# How many functions are in the group?

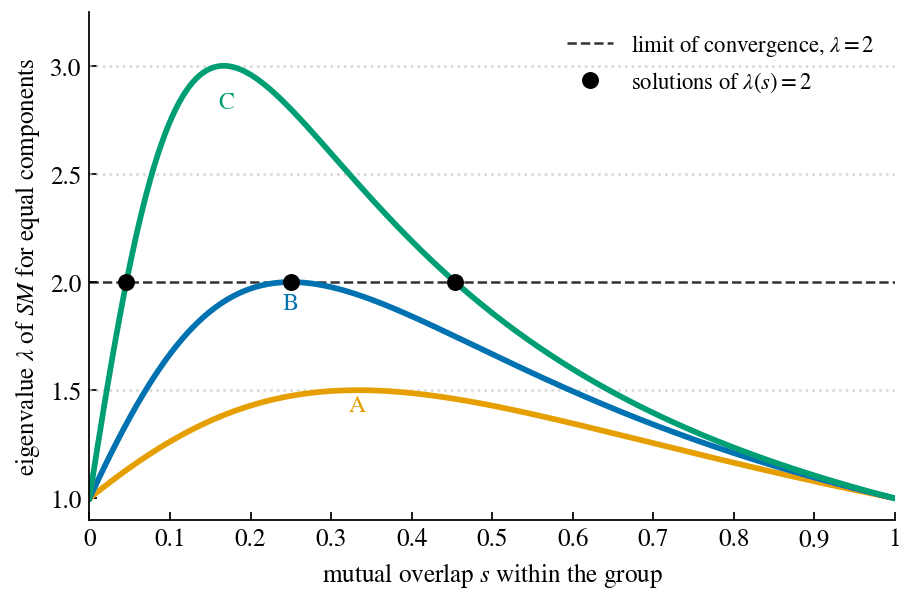

Each curve belongs to a model group of $N$ normalized basis functions, every pair with overlap $s$. $S$ is their overlap matrix; $M$ is the diagonal matrix minimizing $\|I-SM\|_F$. For the vector of equal components,

$$\lambda=\frac{1+(N-1)s}{1+(N-1)s^2}.$$

## From the summit

**1. What is $N$ for curve A?**

Setting $d\lambda/ds=0$ gives $s^*=1/(1+\sqrt N)$ and $\lambda_{\max}=(1+\sqrt N)/2$. Hence $N=(2\lambda_{\max}-1)^2$. Double the height of A's summit, subtract one and square: four functions.

**2. What is the largest group for which refinement from $M$ converges at every $0\le s<1$?**

Look at how B meets the dashed line. Its summit height gives $N=9$, and at that one overlap the error component changes sign at each linear step without shrinking. The summit rises with $N$, so the largest safe group has eight functions. The other eigenvalues, $(1-s)/[1+(N-1)s^2]$, lie between 0 and 1 and do no harm.

## Without the summit

**3. Can C's two black dots alone give $N$?**

Yes. Setting $\lambda=2$ gives

$$2(N-1)s^2-(N-1)s+1=0,$$

so the dots' positions have the product $1/[2(N-1)]$. Their sum is $1/2$ whatever $N$ is, which checks the reading. Multiply the two positions you read: $N$ comes out near 25.

**4. Suppose only the stretch of C beyond $s=0.8$ survived. Would it still reveal $N$?**

Hardly. Solving for the size,

$$N=1+\frac{\lambda-1}{s(1-\lambda s)}.$$

At $s=0.8$, reading $\lambda=1.23$ gives $N\approx19$, while 1.24 gives about 38. The denominator is nearly zero because large groups approach the common limit $\lambda=1/s$. The size is written in the steep left flank, whose initial slope is $N-1$.